The reversible sampled-current wave and the Tomeš criterion

An ionic liquid serving as the gate electrolyte of a transistor contains dissolved oxygen. At a sufficiently negative electrode potential the oxygen takes up an electron and becomes superoxide: O₂ + e⁻ ⇌ O₂⁻. The model below gives the current of this reaction as a function of potential when the two species diffuse at very different rates. It also shows which feature of the wave depends on the diffusion coefficients and which does not.

1. Premises and conventions

The general reaction is O + n e⁻ ⇌ R, where O is the oxidised and R the reduced species. Reduction current is counted as positive. The derivation uses these premises:

(a) The electrode is a plane of area A at x = 0, and the liquid fills the half-space x > 0.
(b) O and R move by diffusion alone, with constant coefficients D_O and D_R. Neither takes part in any reaction in the liquid, and neither adsorbs.
(c) Before each potential step the liquid contains O at the uniform concentration C* and no R.
(d) At t = 0 the potential is stepped to a value E and held there. The current is sampled at the time t = τ. The initial state (c) is restored before the next step, which goes to another value of E.
(e) Electron transfer is fast enough for the surface concentrations to obey the Nernst equation at every t > 0.
(f) E is free of ohmic drop, and i denotes the current of the electrode reaction alone, without the charging current of the double layer.

With the formal potential E°′, the gas constant R_g, the temperature T and the Faraday constant F, premise (e) reads

C_O(0,t) / C_R(0,t) = θ, where θ = exp[nF(E − E°′)/(R_g T)].   (1)

Since E is constant during a step, θ is constant too.

2. The diffusion problem

By premise (b), both species obey Fick's second law:

∂C_O/∂t = D_O ∂²C_O/∂x²,   ∂C_R/∂t = D_R ∂²C_R/∂x².   (2)

Far from the electrode the initial state persists, so C_O → C* and C_R → 0 as x → ∞.

Each mole of O that reaches the surface and reacts leaves it as one mole of R. The two fluxes at the surface therefore add up to zero:

D_O ∂C_O/∂x + D_R ∂C_R/∂x = 0 at x = 0.   (3)

Each mole of O consumed takes up n moles of electrons. By Faraday's law the current is

i = nFA D_O ∂C_O/∂x at x = 0.   (4)

The sign agrees with the convention: reduction depletes O at the surface, so C_O rises with x and i is positive.

3. Solution by Laplace transform

Let a bar denote the Laplace transform in time, f̄(s) = ∫₀^∞ e^(−st) f(t) dt, with s > 0. The transform of ∂f/∂t is s f̄ − f(t=0). With the initial state (c), equations (2) become

s C̄_O − C* = D_O d²C̄_O/dx²,   s C̄_R = D_R d²C̄_R/dx².

Each is a linear equation in x with one decaying and one growing exponential in its general solution. The conditions at x → ∞ exclude the growing ones. What remains is

C̄_O = C*/s − a exp(−x√(s/D_O)),   C̄_R = b exp(−x√(s/D_R)),   (5)

where a and b depend on s but not on x. Two conditions at the surface determine them.

First, the flux balance. Differentiating (5) at x = 0 gives

D_O dC̄_O/dx = a√(D_O s),   D_R dC̄_R/dx = −b√(D_R s).

By (3) these add up to zero, so a√D_O = b√D_R, or

b = ξa, where ξ = √(D_O/D_R).   (6)

Second, the Nernst condition. Because θ does not depend on time, (1) holds for the transforms as well: C̄_O = θ C̄_R at x = 0. Inserting (5) and (6) gives

C*/s − a = θξa,   so   a = C* / [s(1 + ξθ)].   (7)

The inverse transform of exp(−k√s)/s, with k > 0, is erfc(k/(2√t)). Applied to (5) with k = x/√D_O and k = x/√D_R, it yields the concentration profiles:

C_O(x,t) = C* {1 − erfc[x/(2√(D_O t))]/(1 + ξθ)},
C_R(x,t) = C* ξ erfc[x/(2√(D_R t))]/(1 + ξθ).   (8)

Since erfc(0) = 1, the surface concentrations are

C_O(0,t) = C* ξθ/(1 + ξθ),   C_R(0,t) = C* ξ/(1 + ξθ).   (9)

They do not change with time during the step, and their ratio is θ, as (1) demands.

4. What unequal diffusion does at the surface

Let E become very negative, so that θ → 0. Then (9) gives C_O(0,t) → 0 and C_R(0,t) → ξC*. If R diffuses more slowly than O, then ξ > 1, and the product becomes more concentrated at the surface than the reactant was in the bulk.

A balance of amounts shows why. The integral of erfc(u) from u = 0 to ∞ is 1/√π. Per unit area, (8) then gives

amount of O lost = [C*/(1 + ξθ)] · 2√(D_O t/π),
amount of R formed = [ξC*/(1 + ξθ)] · 2√(D_R t/π).

Because ξ√D_R = √D_O, the two amounts are equal. The length 2√(Dt/π) is the equivalent thickness of each layer, meaning the amount per area divided by the concentration change at the surface. A slow product occupies a thinner layer, so the same amount needs a higher concentration.

5. The current and its limiting value

The derivative of erfc(u) is −(2/√π) exp(−u²). Differentiating C_O in (8) at x = 0 therefore gives

∂C_O/∂x = C* / [(1 + ξθ)√(πD_O t)].

Inserted into (4) at t = τ, this becomes

i = nFA C* √(D_O/(πτ)) / (1 + ξθ).   (10)

For θ → 0 the current reaches its diffusion-limited value, which is the Cottrell equation:

i_d = nFA C* √(D_O/(πτ)).   (11)

Dividing (10) by (11) gives the wave in its shortest form:

i = i_d/(1 + ξθ).   (12)

The sampling time enters i_d but not the ratio i/i_d. A change of τ therefore rescales the height of the wave and leaves its position and shape on the potential axis unchanged.

6. The potential as a function of current

Equation (12) rearranges to (i_d − i)/i = ξθ. Taking the logarithm and inserting θ from (1) gives

ln[(i_d − i)/i] = ln ξ + nF(E − E°′)/(R_g T).

Solving for E:

E = E°′ − (R_g T/nF) ln ξ + (R_g T/nF) ln[(i_d − i)/i].   (13)

At i = i_d/2 the last logarithm is ln 1 = 0. The first two terms are therefore the half-wave potential E½. With ln ξ = ½ ln(D_O/D_R),

E½ = E°′ + (R_g T/2nF) ln(D_R/D_O),   (14)

and the wave is

E = E½ + (R_g T/nF) ln[(i_d − i)/i].   (15)

A plot of E against ln[(i_d − i)/i] is a straight line of slope R_g T/(nF), and it passes through E½ where the logarithm is zero.

The sign in (14) can be read from the surface concentrations. At half the limiting current, C_O(0,t) = C*/2 and C_R(0,t) = ξC*/2. If R is the slower species, its surface concentration is the larger of the two. The Nernst equation then places E½ below E°′. For equal diffusion coefficients, E½ = E°′.

7. The Tomeš criterion

Let E¼ and E¾ be the potentials at which i equals one quarter and three quarters of i_d.

At i = i_d/4: (i_d − i)/i = (3/4)/(1/4) = 3, so E¼ = E½ + (R_g T/nF) ln 3.
At i = 3i_d/4: (i_d − i)/i = (1/4)/(3/4) = 1/3, so E¾ = E½ − (R_g T/nF) ln 3.

Subtracting, and using 2 ln 3 = ln 9,

E¾ − E¼ = −(R_g T/nF) ln 9,   |E¾ − E¼| = (R_g T/nF) ln 9.   (16)

At 298.15 K the right-hand side is 56.5 mV divided by n.

The half-wave potential has cancelled, and with it E°′ and both diffusion coefficients. Unequal diffusion thus shifts the wave without widening it. A measured difference that departs from (16) by more than its uncertainty contradicts at least one of the premises (a) to (f). Agreement with (16) gives no information about E°′ or D_O/D_R, since neither appears in it.

8. Illustration: oxygen and superoxide in a model ionic liquid

Take O = O₂, R = O₂⁻ and n = 1 at 298.15 K. All the following parameters are assumed values of a model system:

Diffusion coefficient of O₂: D_O = 5 × 10⁻⁶ cm²/s
Diffusion coefficient of O₂⁻: D_R = 2 × 10⁻⁸ cm²/s
Bulk concentration of O₂: C* = 2 × 10⁻⁶ mol/cm³
Electrode area: A = 0.01 cm²
Sampling time: τ = 1 s
Formal potential against the reference electrode of the cell: E°′ = −1.0 V

Step 1: diffusion ratio. D_O/D_R = 250, so ξ = √(D_O/D_R) = 15.8.

Step 2: limiting current. Equation (11) gives i_d = 2.43 × 10⁻⁶ A.

Step 3: half-wave potential. The shift in (14) is E½ − E°′ = −70.9 mV, so E½ = -1.0709 V. Reading E½ as the formal potential would place E°′ too negative by the size of this shift.

Step 4: quarter-wave potentials. Section 7 gives E¼ = -1.0427 V and E¾ = -1.0992 V. Their separation is 56.5 mV, the same as for equal diffusion coefficients.

Step 5: current at the formal potential. There θ = 1, and (12) gives i = i_d/(1 + ξ) = 1.45 × 10⁻⁷ A, which is 5.95 % of the limiting current. With equal diffusion coefficients it would be one half.

The plot below shows i/i_d from (12) against E for the model's D_O/D_R = 250 and for D_R = D_O, both at 298.15 K with E°′ = −1.0 V. The slow product moves the wave to more negative potentials without changing its shape. Between the two horizontal lines, at one quarter and three quarters of i_d, both waves span the same potential interval.

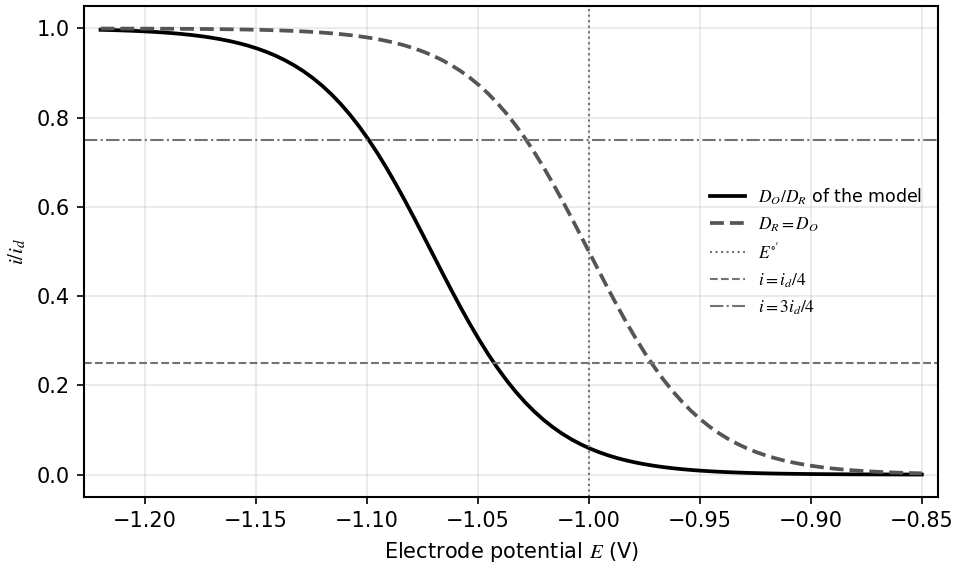

Step 6: surface layer on the plateau. By (9) the superoxide concentration at the electrode approaches ξC* = 3.16 × 10⁻⁵ mol/cm³, which exceeds the bulk concentration of oxygen by the factor ξ. At the sampling time the equivalent thickness 2√(Dτ/π) is 0.00252 cm for the oxygen-depleted layer and 1.60 × 10⁻⁴ cm for the superoxide layer.

In this model the unequal diffusion coefficients therefore move the half-wave potential by −70.9 mV, while the Tomeš separation stays at 56.5 mV.